\section*{Thermal noise of a capacitive column amplifier, referred to its input}

\paragraph{On the claim.}
A column amplifier takes the pixel voltage $u$ through a capacitor $C_1$ and returns its output $v$ through a capacitor $C_2$. Its gain has the magnitude $G=C_1/C_2$. The noise generated by the amplifier while it amplifies has, after settling, the input-referred variance
\begin{equation}
\sigma_{\mathrm{in}}^2=\frac{g\,kT\,(1+G)}{G^2\,C}.
\label{claim}
\end{equation}
Here $k$ is the Boltzmann constant, $T$ the temperature, $g$ the noise factor of the amplifier and $C$ the effective load at its output. The comments below define these quantities, derive \eqref{claim} twice and list the premises of each derivation.

\paragraph{On the circuit.}
Let $x$ be the voltage of the inverting input, the node where $C_1$ and $C_2$ meet. During amplification this node is isolated, so its charge is fixed. The amplifier is a transconductor: it draws the current $g_m x$ out of the output node and takes no current at its input. A capacitor $C_L$ connects the output to ground. All voltages are deviations from the operating point, and the noise current $i$ counts as positive when it flows into the output node.

\paragraph{On the word ``amplifying-phase''.}
The charge stored on node $x$ when the reset switch opens differs from one reset to the next. It shifts the settled output by a constant within each amplifying phase. That shift belongs to the reset phase and is not part of \eqref{claim}. The variance counted here comes from the current $i$ that flows after the switch has opened.

\paragraph{On the feedback factor.}
The fixed charge of node $x$ gives
\begin{equation}
C_1(x-u)+C_2(x-v)=0 .
\label{charge}
\end{equation}
For the noise calculation the pixel voltage is held still, $u=0$, and \eqref{charge} becomes
\begin{equation}
x=\beta v,\qquad \beta=\frac{C_2}{C_1+C_2}=\frac{1}{1+G}.
\label{beta}
\end{equation}

\paragraph{On the gain used for referral.}
After a step of $u$ the output settles when no current flows in the capacitors. The transconductor current must then vanish, so $x=0$, and \eqref{charge} gives $v=-Gu$. An output variance is therefore referred to the pixel voltage by division by $G^2$. The factor $1+G$ is a different gain: it takes a voltage at the non-inverting terminal of the amplifier to the output. Division by $(1+G)^2$ would refer the noise to that terminal and not to the column input.

\paragraph{On the noise factor.}
The number $g$ is defined by a comparison: the noise current of the amplifier has the same statistics as that of a conductance $g\,g_m$ at temperature $T$. The first derivation expresses this through a spectrum, the second through random charges.

\subsection*{First derivation: nodal analysis and spectrum}

\paragraph{Step 1, the output node.}
The current $i$ divides between $C_L$, $C_2$ and the transconductor:
\begin{equation}
C_L\frac{dv}{dt}+C_2\frac{d(v-x)}{dt}+g_m x=i .
\label{node}
\end{equation}
Insertion of $x=\beta v$ from \eqref{beta} gives an equation with one pole,
\begin{equation}
C\frac{dv}{dt}+\beta g_m v=i,\qquad
C=C_L+(1-\beta)C_2=C_L+\frac{C_1C_2}{C_1+C_2}.
\label{pole}
\end{equation}
The effective load is thus $C_L$ plus the series combination of $C_1$ and $C_2$. The output sees this series combination because node $x$ is isolated and the far plate of $C_1$ is held at $u=0$.

\paragraph{Step 2, the transfer function.}
For a current component at frequency $f$, with time factor $e^{2\pi \mathrm{i} f t}$, equation \eqref{pole} gives the transimpedance
\begin{equation}
Z(f)=\frac{1}{\beta g_m+2\pi \mathrm{i} f C},\qquad
|Z(f)|^2=\frac{1}{(\beta g_m)^2+(2\pi fC)^2}.
\label{Z}
\end{equation}

\paragraph{Step 3, the source.}
Spectral densities are one-sided here: the variance is the integral over $f$ from $0$ to $\infty$. Nyquist's theorem in its classical form gives a conductance $\Gamma$ the current density $4kT\Gamma$. With $\Gamma=g\,g_m$ the amplifier has
\begin{equation}
S_i=4kT\,g\,g_m .
\label{Si}
\end{equation}

\paragraph{Step 4, the integral.}
The output variance is
\begin{equation}
\sigma_{\mathrm{out}}^2=\int_0^\infty \frac{4kT\,g\,g_m}{(\beta g_m)^2+(2\pi fC)^2}\,df .
\label{int}
\end{equation}
Substitute $2\pi fC=\beta g_m y$, so that $df=\beta g_m\,dy/(2\pi C)$:
\begin{equation}
\sigma_{\mathrm{out}}^2=\frac{4kT\,g\,g_m}{(\beta g_m)^2}\,
\frac{\beta g_m}{2\pi C}\int_0^\infty\frac{dy}{1+y^2}
=\frac{4kT\,g}{\beta^2 g_m}\,\frac{\beta g_m}{4C}
=\frac{g\,kT}{\beta C}.
\label{out}
\end{equation}
The $y$ integral equals $\pi/2$.

\paragraph{Step 5, referral.}
With $1/\beta=1+G$ and division by $G^2$, equation \eqref{out} becomes \eqref{claim}.

\paragraph{On the single power of $1+G$.}
The middle form of \eqref{out} is a product of two factors. The first is the output density at low frequency, $4kTg(1+G)^2/g_m$. The second is the noise bandwidth, $g_m/[4C(1+G)]$. One power of $1+G$ cancels between them, and so does $g_m$. At fixed $g$ and $C$, a larger transconductance lowers the density and widens the band by the same factor, which leaves the settled variance unchanged.

\subsection*{Second derivation: energy and random charges}

This derivation uses neither a spectrum nor Nyquist's theorem. It takes the equation of motion from an energy balance and the noise strength from equipartition.

\paragraph{Step 1, the stored energy.}
With $u=0$ and $x=\beta v$ the three capacitors hold
\begin{equation}
U=\tfrac12 C_Lv^2+\tfrac12C_1\beta^2v^2+\tfrac12C_2(1-\beta)^2v^2 .
\label{U}
\end{equation}
Since $\beta=C_2/(C_1+C_2)$ and $1-\beta=C_1/(C_1+C_2)$,
\begin{equation}
C_1\beta^2+C_2(1-\beta)^2=\frac{C_1C_2^2+C_2C_1^2}{(C_1+C_2)^2}=\frac{C_1C_2}{C_1+C_2}.
\label{series}
\end{equation}
Hence $U=\tfrac12Cv^2$, with the same $C$ as in \eqref{pole}.

\paragraph{Step 2, the equation of motion.}
Energy enters the capacitors through the output node alone: the source $u$ sits at zero voltage and delivers no power, and node $x$ receives no current from outside. The net current into the output node is $i-g_m\beta v$, so
\begin{equation}
\frac{dU}{dt}=Cv\frac{dv}{dt}=v\,(i-\beta g_m v).
\label{power}
\end{equation}
Division by $v$ gives $C\,dv/dt=i-\beta g_mv$. By continuity this also holds where $v$ passes through zero. A deviation decays with the time constant
\begin{equation}
\tau=\frac{C}{\beta g_m}=\frac{(1+G)\,C}{g_m}.
\label{tau}
\end{equation}

\paragraph{Step 3, the sum of the charges.}
Cut the time since the start of the phase, from $0$ to $t$, into short slices. The noise current delivers a charge $q_j$ in the slice at time $t_j$. Each charge raises $v$ by $q_j/C$, and that rise then decays:
\begin{equation}
v(t)=\sum_j\frac{q_j}{C}\,e^{-(t-t_j)/\tau}.
\label{kicks}
\end{equation}
Take the charges of different slices as independent, with zero mean and with variance $D\,\delta t$ for a slice of length $\delta t$. The cross terms then average to zero. For $\delta t\to0$ the sum of squares becomes an integral over the age $r=t-t_j$:
\begin{equation}
\sigma_{\mathrm{out}}^2(t)=\frac{D}{C^2}\int_0^t e^{-2r/\tau}\,dr
=\frac{D\tau}{2C^2}\left(1-e^{-2t/\tau}\right).
\label{build}
\end{equation}

\paragraph{Step 4, the size of the charges.}
The constant $D$ follows from a passive reference circuit, a conductance $\Gamma$ across a capacitor $C_0$ at temperature $T$. Its time constant is $C_0/\Gamma$. Let its random charges have variance $D_\Gamma\,\delta t$. Equation \eqref{build} then gives the long-time variance $D_\Gamma/(2\Gamma C_0)$. This circuit is in thermal equilibrium, and its energy is quadratic in the voltage, so classical equipartition requires
\begin{equation}
\frac12C_0\,\frac{D_\Gamma}{2\Gamma C_0}=\frac12kT
\quad\Longrightarrow\quad D_\Gamma=2kT\,\Gamma .
\label{calib}
\end{equation}
The reference capacitor has dropped out. By the definition of $g$, the amplifier has $\Gamma=g\,g_m$ and therefore $D=2kT\,g\,g_m$.

\paragraph{Step 5, the settled variance.}
For $t\to\infty$, equations \eqref{build} and \eqref{tau} give
\begin{equation}
\sigma_{\mathrm{out}}^2=\frac{2kT\,g\,g_m}{2C^2}\,\frac{C}{\beta g_m}=\frac{g\,kT}{\beta C}=\frac{g\,kT(1+G)}{C}.
\label{out2}
\end{equation}
Division by $G^2$ again yields \eqref{claim}.

\paragraph{On why the answer is not $kT/C$.}
In the reference circuit one conductance both damps the voltage and makes the noise. In the amplifier the damping conductance is $\beta g_m$, while the noise is that of $g\,g_m$. The mean stored energy is accordingly $\tfrac12kT$ multiplied by the ratio of the two, $g/\beta=g(1+G)$. Equipartition at temperature $T$ may be applied to the reference circuit, which is in equilibrium, but not to the driven amplifier.

\subsection*{What each derivation assumes}

\paragraph{Common premises.}
\begin{itemize}
\item The amplifier is linear for the deviations considered, and its transconductance has no delay of its own.
\item Its output conductance is zero, so that $x=0$ after settling.
\item Node $x$ has no capacitance besides $C_1$ and $C_2$.
\item The source $u$ is noiseless and has zero impedance.
\item No resistance lies in series with the capacitors, so switches add neither noise nor a second pole.
\item The output is taken after settling.
\end{itemize}

\paragraph{Premises of the first derivation.}
The noise is stationary, and its density \eqref{Si} is the same at all frequencies that contribute to \eqref{int}. The classical form of Nyquist's theorem is used, which requires $hf\ll kT$ at those frequencies, with $h$ the Planck constant. The integral describes the stationary state and contains no starting time.

\paragraph{Premises of the second derivation.}
Charges delivered in separate time slices are uncorrelated, and their variance grows in proportion to the slice length. Classical equipartition holds for the reference circuit. The starting time is explicit, so \eqref{build} also gives the output variance before settling is complete.

\paragraph{On a capacitance at the inverting input.}
One of the common premises can be lifted at once. Let a capacitance $C_p$ connect node $x$ to ground. With $u=0$ it lies in parallel with $C_1$, so $C_1$ is replaced by $C_1+C_p$ in $\beta$ and in $C$:
\begin{equation}
\frac1\beta=1+G+\frac{C_p}{C_2},\qquad
\sigma_{\mathrm{in}}^2=\frac{g\,kT}{G^2C}\left(1+G+\frac{C_p}{C_2}\right).
\label{cp}
\end{equation}
The settled gain remains $-G$, because $x=0$ leaves no signal charge on $C_p$.

\subsection*{Numbers for a scientific readout}

\paragraph{On the high-gain form.}
Equation \eqref{claim} can be written as
\begin{equation}
\sigma_{\mathrm{in}}^2=\frac{g\,kT}{GC}\left(1+\frac1G\right).
\label{high}
\end{equation}
The short form $g\,kT/(GC)$ is the leading term for $G\gg1$ at fixed $C$. It falls below the full variance by the fraction $1/(1+G)$.

\paragraph{On the values.}
Take a gain of 32, an effective load of 2 pF and a temperature of 250 K. The noise factor is assumed to be 1.5. The model then gives the root-mean-square values in the table.

\begin{center}
\begin{tabular}{lr}
Quantity & Value ($\mu$V)\\ \hline
Output noise, from \eqref{out} & 292\\
Input-referred noise, from \eqref{claim} & 9.13\\
Input-referred noise, short form & 8.99
\end{tabular}
\end{center}

The short form understates the variance by 3.03 percent. With an assumed 80 $\mu$V per electron at the column input, the full result corresponds to 0.114 electrons root mean square.

Step 5 of the first derivation, the referral of the output noise to the column input, is plotted against the gain $G$, with $C$ held at 2 pF, $T$ at 250 K and $g$ at 1.5. The output noise rises with $G$, but after division by $G$ the root-mean-square noise at the input falls. The short form lies below the full result and approaches it as the gain grows.

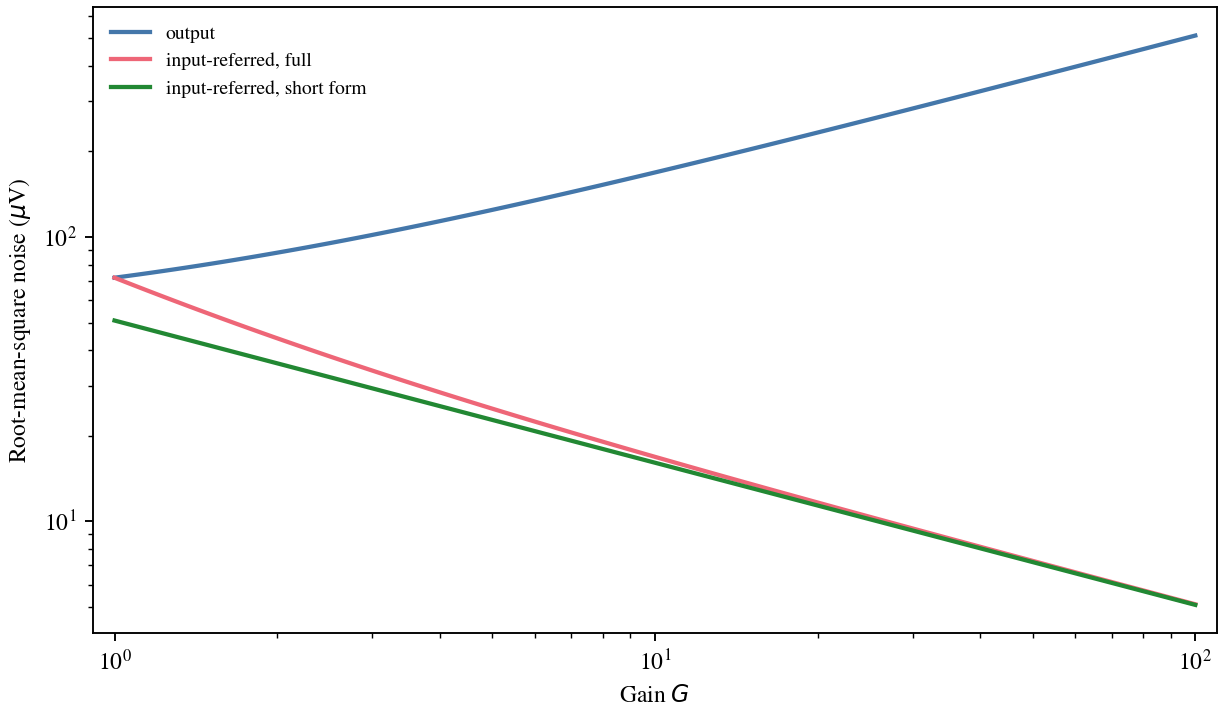

\paragraph{On what the load contains.}
The stated load is the total $C$ of \eqref{pole}. For an assumed feedback capacitor of 25 fF, the input capacitor is 800 fF and their series combination is 24.2 fF. The capacitor $C_L$ then accounts for the remaining 1.98 pF.

\paragraph{On the settling time.}
An assumed transconductance of 0.1 mA/V gives $\tau=$ 660 ns. After an assumed amplifying time of 3000 ns, a voltage deviation has decayed to 1.06 percent of its initial value. By \eqref{build}, the output variance then lies 0.0113 percent below its settled value. The transconductance enters these two percentages through $\tau$, but it does not enter the settled noise in the table.